\section*{Uneven filler in the Krieger--Dougherty viscosity}

\subsection*{The result and its conventions}

A moulding compound before gelation is treated here as rigid filler in a Newtonian resin of viscosity $\eta_0$. The filler volume divided by the total volume is $f$. The packing limit of the size blend is $m$, the fraction at which the model viscosity diverges. The relative viscosity is $\eta_r=\eta/\eta_0$. Temperature and degree of cure are uniform and do not change during the flow considered, so $\eta_0$ is one constant.

Filler is added in small steps. Before each step, the mixture already present is replaced by an effective fluid of viscosity $\eta$. A step that raises the fraction by $df$ raises the viscosity by
\begin{equation}
d\eta = B\,\eta\,\frac{df}{1-f/m}.
\label{eq:step}
\end{equation}
For dilute spheres $B=2.5$, Einstein's coefficient. The factor $1/(1-f/m)$ is the crowding premise of the model: it equals one in the pure resin and diverges at the packing limit. The blend is added in fixed proportions, so $m$ stays constant. Dividing by $\eta$ and integrating from $0$ to $f$ gives
\begin{equation}
\ln\eta_r = -Bm\,\ln\!\left(1-\frac{f}{m}\right),
\qquad
\eta_r=\left(1-\frac{f}{m}\right)^{-p},
\qquad p=Bm .
\label{eq:kd}
\end{equation}
For $f=0.75$ and $m=0.85$ the exponent is $p=2.125$ and the relative viscosity is $\eta_r=94.4$.

\subsection*{The assumption: one fraction everywhere}

Equation~(\ref{eq:step}) uses a uniform mixture twice. The factor $\eta$ says that the added filler meets the same viscosity wherever it lands. The factor $1/(1-f/m)$ says that it meets the same crowding wherever it lands. Both hold if the filler fraction has one value throughout the compound.

Now let the fraction vary from place to place:
\begin{equation}
\varphi(\mathbf{x}) = f+\delta(\mathbf{x}),\qquad
\langle\delta\rangle=0,\qquad
\langle\delta^2\rangle=s^2 .
\label{eq:field}
\end{equation}
Angle brackets denote the volume average, so the total filler content is unchanged. The patches are taken to be much larger than the largest particles and much smaller than the sample. Each patch contains the same size blend, hence the same $m$ and $B$. The stepwise argument then holds inside each patch, and the local viscosity is $\eta(\varphi)$ from Eq.~(\ref{eq:kd}).

What no longer follows is that the whole compound has the viscosity $\eta(f)$. Two things must be found: the mean of the local viscosities, and the way the flow distributes itself between stiff and soft patches.

\subsection*{Step 1: the mean local viscosity}

Expand the local viscosity about the mean fraction, with primes for derivatives with respect to $f$:
\begin{equation}
\eta(\varphi)=\eta(f)+\eta'(f)\,\delta+\tfrac12\eta''(f)\,\delta^2+\dots
\end{equation}
The linear term averages to zero. From Eq.~(\ref{eq:kd}),
\begin{equation}
\frac{\eta'}{\eta}=\frac{p}{m-f},\qquad
\frac{\eta''}{\eta}=\frac{p(p+1)}{(m-f)^2}.
\label{eq:derivs}
\end{equation}
The natural small parameter is therefore the unevenness divided by the distance to the packing limit,
\begin{equation}
\epsilon=\frac{s}{m-f}.
\end{equation}
To second order in $\epsilon$, the mean and the variance of the local viscosity are
\begin{equation}
\langle\eta\rangle=\eta(f)\left[1+\tfrac12p(p+1)\epsilon^2\right],
\qquad
\langle\eta_1^2\rangle=\eta(f)^2\,p^2\epsilon^2 ,
\label{eq:moments}
\end{equation}
where $\eta_1=\eta(\varphi)-\langle\eta\rangle$.

\subsection*{Step 2: the flow avoids stiff patches}

Let the compound be incompressible and its inertia be neglected. Impose a mean strain rate $E_{ij}$, a symmetric tensor with zero trace. The velocity is the corresponding uniform flow plus a disturbance $\mathbf{v}$ caused by the patches. To first order in $\eta_1$, the force balance reads
\begin{equation}
\langle\eta\rangle\nabla^2v_i-\partial_iP+2E_{ij}\,\partial_j\eta_1=0,
\qquad \partial_iv_i=0,
\label{eq:stokes}
\end{equation}
with $P$ the pressure disturbance and repeated indices summed.

A general pattern is a sum of ripples. Take one of them, $\eta_1=H\cos(\mathbf{k}\cdot\mathbf{x})$, with $\mathbf{k}=k\mathbf{n}$ and $\mathbf{n}$ a unit vector. Insert $\mathbf{v}=\mathbf{V}\sin(\mathbf{k}\cdot\mathbf{x})$ and $P=Q\cos(\mathbf{k}\cdot\mathbf{x})$. Incompressibility requires $\mathbf{n}\cdot\mathbf{V}=0$. The component of Eq.~(\ref{eq:stokes}) along $\mathbf{n}$ then fixes the pressure, and the rest fixes the velocity:
\begin{equation}
Q=2H\,\mathbf{n}\cdot\mathbf{E}\mathbf{n},
\qquad
\mathbf{V}=-\frac{2H}{\langle\eta\rangle k}
\left[\mathbf{E}\mathbf{n}-\mathbf{n}\,(\mathbf{n}\cdot\mathbf{E}\mathbf{n})\right].
\label{eq:ripple}
\end{equation}

Define the viscosity $\eta_{\rm eff}$ of the whole compound through the mean stress projected on the imposed strain rate, $E_{ij}\langle\sigma_{ij}\rangle=2\eta_{\rm eff}E_{ij}E_{ij}$. The pressure drops out because $E_{ij}$ has zero trace. The mean gradient of $\mathbf{v}$ vanishes because the mean strain rate is already contained in $E_{ij}$. What remains is
\begin{equation}
\eta_{\rm eff}=\langle\eta\rangle+
\frac{\langle\eta_1E_{ij}\partial_jv_i\rangle}{E_{ij}E_{ij}} .
\end{equation}
For the ripple, $\langle\cos^2\rangle=1/2$ and $\langle\eta_1^2\rangle=H^2/2$. Equation~(\ref{eq:ripple}) gives
\begin{equation}
\eta_{\rm eff}=\langle\eta\rangle-g\,\frac{\langle\eta_1^2\rangle}{\langle\eta\rangle},
\qquad
g=\frac{2\left[|\mathbf{E}\mathbf{n}|^2-(\mathbf{n}\cdot\mathbf{E}\mathbf{n})^2\right]}{E_{ij}E_{ij}} .
\label{eq:g}
\end{equation}
The bracket is the squared length of the part of $\mathbf{E}\mathbf{n}$ perpendicular to $\mathbf{n}$, so $g$ cannot be negative. Redistribution of the flow therefore lowers the viscosity below $\langle\eta\rangle$ or leaves it there.

Ripples with different wave vectors have zero mean product. Their contributions add, and $g$ becomes an average over ripple directions, weighted by each ripple's share of $\langle\eta_1^2\rangle$. If the pattern has no preferred direction, the averages over $\mathbf{n}$ are
\begin{equation}
\overline{|\mathbf{E}\mathbf{n}|^2}=\tfrac13E_{ij}E_{ij},
\qquad
\overline{(\mathbf{n}\cdot\mathbf{E}\mathbf{n})^2}=\tfrac{2}{15}E_{ij}E_{ij},
\qquad g=\tfrac25 .
\label{eq:iso}
\end{equation}

\subsection*{The first correction}

Insert Eq.~(\ref{eq:moments}) into Eq.~(\ref{eq:g}) and keep terms through $\epsilon^2$. For any pattern,
\begin{equation}
\frac{\eta_{\rm eff}}{\eta(f)}=1+\Delta,
\qquad
\Delta=p\left[\frac{p+1}{2}-g\,p\right]\frac{s^2}{(m-f)^2} .
\label{eq:general}
\end{equation}
For patches without a preferred direction, $g=2/5$ and
\begin{equation}
\boxed{\;\Delta_{\rm iso}=\frac{p(p+5)}{10}\,\frac{s^2}{(m-f)^2}\;}
\label{eq:main}
\end{equation}
This is positive: at equal filler content, the unevenly filled compound is more viscous than the uniform one.

The two terms in $p(p+5)/10=p/2+p^2/10$ have separate meanings. The local logarithm $\ln\eta(\varphi)$ has mean $\ln\eta(f)+p\epsilon^2/2$ and variance $p^2\epsilon^2$. The first term is thus the shift of the mean logarithm, which comes from the rise of the crowding factor $1/(1-f/m)$ with filler fraction. The second is one tenth of the variance of the logarithm. That tenth is what remains of the one half from averaging the viscosity after the flow has taken away two fifths.

\subsection*{Size in the moulding compound}

Use $f=0.75$ and $m=0.85$ as before. Let the local filler fraction have an assumed standard deviation $s=0.01$, that is, 1 percentage point of volume. The results below belong to this model compound.

The distance to the packing limit is $m-f=0.10$, so $\epsilon=0.10$. Equation~(\ref{eq:main}) gives
\begin{equation}
\Delta_{\rm iso}=1.51\,\%,
\end{equation}
of which 1.06 percent comes from the mean logarithm and 0.452 percent from its variance. The relative viscosity moves from 94.41 to 95.84.

The same unevenness at a lower loading, $f=0.5$, gives a correction of 0.124 percent. The ratio of the two corrections is 12.2. The exponent $p$ is the same in both cases, so the whole ratio comes from the factor $1/(m-f)^2$. A highly filled compound pays more for the same unevenness because it sits closer to its packing limit.

The correction can also be read as an error in fraction. Suppose the viscosity of the uneven compound is inverted with Eq.~(\ref{eq:kd}) to find $f$. To leading order the answer is too large by
\begin{equation}
\delta f=\frac{m-f}{p}\,\Delta_{\rm iso}=\frac{p+5}{10}\,\frac{s^2}{m-f},
\end{equation}
which is 0.0712 percentage points here.

\subsection*{Check with layers}

Two patterns can be solved without expansion. Take simple shear with velocity along $x$ and gradient along $y$. Then $E_{xy}=E_{yx}$ are the nonzero components, and Eq.~(\ref{eq:g}) becomes
\begin{equation}
g=n_x^2+n_y^2-4n_x^2n_y^2 .
\label{eq:shear}
\end{equation}

\textbf{Layers stacked along the gradient.} Each layer carries the same shear stress, so the shear rates average and $1/\eta_{\rm eff}=\langle1/\eta\rangle$. Here $\mathbf{n}$ points along $y$ and $g=1$. Equation~(\ref{eq:general}) gives
\begin{equation}
\Delta_y=-\tfrac12p(p-1)\epsilon^2 ,
\end{equation}
which agrees with the expansion of $1/\langle1/\eta\rangle$.

\textbf{Layers stacked along the neutral direction} $z$. Each layer has the same shear rate, so the stresses average and $\eta_{\rm eff}=\langle\eta\rangle$. Here $g=0$ and
\begin{equation}
\Delta_z=+\tfrac12p(p+1)\epsilon^2 .
\end{equation}

For a numerical comparison, let half of the layers have the fraction $f+s$ and half $f-s$, with $s$ as above.

\begin{center}
\begin{tabular}{lcc}
Stacking & second order, \% & full average, \% \\ \hline
along the gradient $y$ & −1.20 & −1.18 \\
along the neutral direction $z$ & 3.32 & 3.38
\end{tabular}
\end{center}

The two stackings have the same filler content and the same distribution of local fractions, yet their corrections have opposite signs. The standard deviation $s$ alone does not fix the correction; the orientation of the patches relative to the flow enters through $g$.

\subsection*{What shearing does to the correction}

The value $g=2/5$ belongs to the instant at which the patches have no preferred direction. Shear then tilts them. Let the filler move with the local mixture, without migrating through it. To leading order in $\epsilon$, at a fixed strain, the mean flow carries the pattern. After a shear strain $\gamma$, a ripple with initial wave vector $(k_x,k_y,k_z)$ has the wave vector
\begin{equation}
\mathbf{k}(\gamma)=(k_x,\;k_y-\gamma k_x,\;k_z).
\label{eq:tilt}
\end{equation}
Its amplitude is unchanged. The orientation factor $g(\gamma)$ follows by inserting the direction of $\mathbf{k}(\gamma)$ into Eq.~(\ref{eq:shear}) and averaging over all initial directions with equal weight. Since $g$ depends on the direction of $\mathbf{k}(\gamma)$ and not on its length, the initial components $k_x,k_y,k_z$ can be taken as independent normal variables of unit variance, which gives all directions equal weight. With $K=|\mathbf{k}(\gamma)|$, write the denominators in $g$ as
\begin{equation}
\frac1{K^2}=\frac12\int_0^\infty e^{-qK^2/2}\,dq,\qquad
\frac1{K^4}=\frac14\int_0^\infty q\,e^{-qK^2/2}\,dq .
\end{equation}
The averages over the components are then Gaussian integrals. The substitution $w=(1+q)^{-1/2}$ leaves
\begin{equation}
g(\gamma)=\int_0^1\left[\frac{w^2(2+\gamma^2w^2)}{D^{3/2}}
-\frac{2w^2(1-w^2)(D+3\gamma^2w^4)}{D^{5/2}}\right]dw,
\qquad D=1+\gamma^2w^2(1-w^2).
\label{eq:gstrain}
\end{equation}
Equation~(\ref{eq:general}) then gives the correction at that strain, for the same $f$, $m$ and $s$.

\begin{center}
\begin{tabular}{ccc}
Strain $\gamma$ & $g(\gamma)$ & $\Delta$, \% \\ \hline
0 & 0.400 & 1.51 \\
1 & 0.362 & 1.69 \\
5 & 0.719 & 0.0729 \\
20 & 0.943 & −0.936
\end{tabular}
\end{center}

For every ripple with $k_x\neq0$, the direction of $\mathbf{k}(\gamma)$ approaches the gradient axis as $\gamma$ grows. The factor $g$ therefore tends to 1, and $\Delta$ tends to the value $\Delta_y$ for layers stacked along the gradient. The correction vanishes when
\begin{equation}
g=\frac{p+1}{2p},
\end{equation}
which is 0.735 for this compound. At a strain of 20 the model has passed this value and the correction is negative. An initially patchy compound thus starts more viscous than the uniform one and ends less viscous, although no filler has been exchanged between patches.

At what strain does the uneven compound become less viscous than the uniform one? The plot shows the second-order correction $\Delta$ against the shear strain $\gamma$ for $f=0.75$, $m=0.85$ and $s=0.01$, with the limit $\Delta_y$ marked. The correction first rises, then falls through zero just beyond a strain of 5 and continues towards $\Delta_y$.

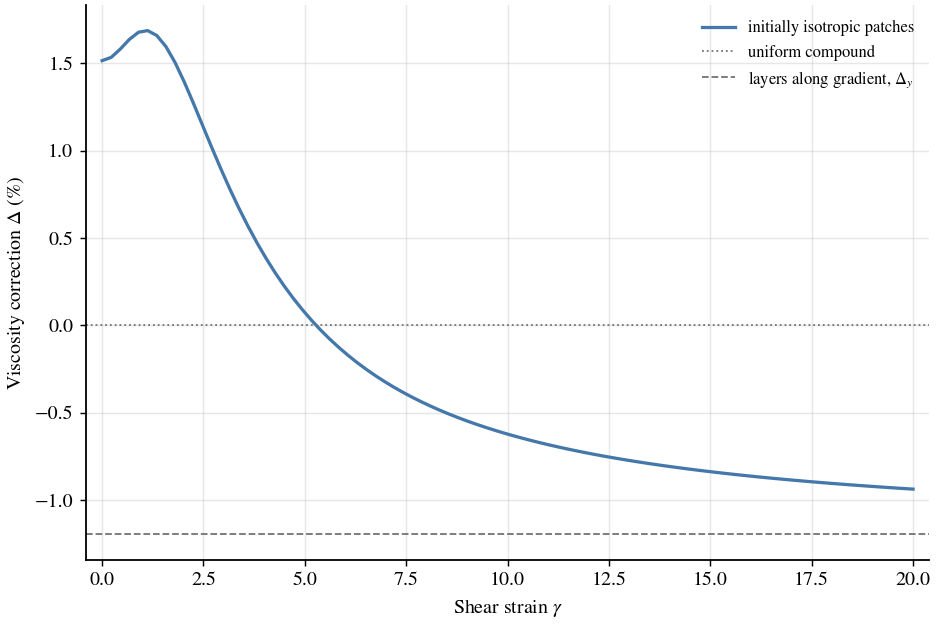

\subsection*{Using the correction}

\begin{enumerate}
\item Compute $p=Bm$ and the uniform viscosity from Eq.~(\ref{eq:kd}).
\item Find $s$ as the standard deviation of the filler fraction averaged over regions much larger than the largest particles and much smaller than the patches. Form $\epsilon=s/(m-f)$.
\item For patches without a preferred direction, use Eq.~(\ref{eq:main}). For oriented patches, find $g$ from Eq.~(\ref{eq:g}) and use Eq.~(\ref{eq:general}).
\end{enumerate}

The premises are a Newtonian resin of uniform viscosity, flow without inertia, one size blend throughout, patches well separated in size from both particles and sample, and terms through second order in $\epsilon$. Setting $s=0$ restores the uniform result.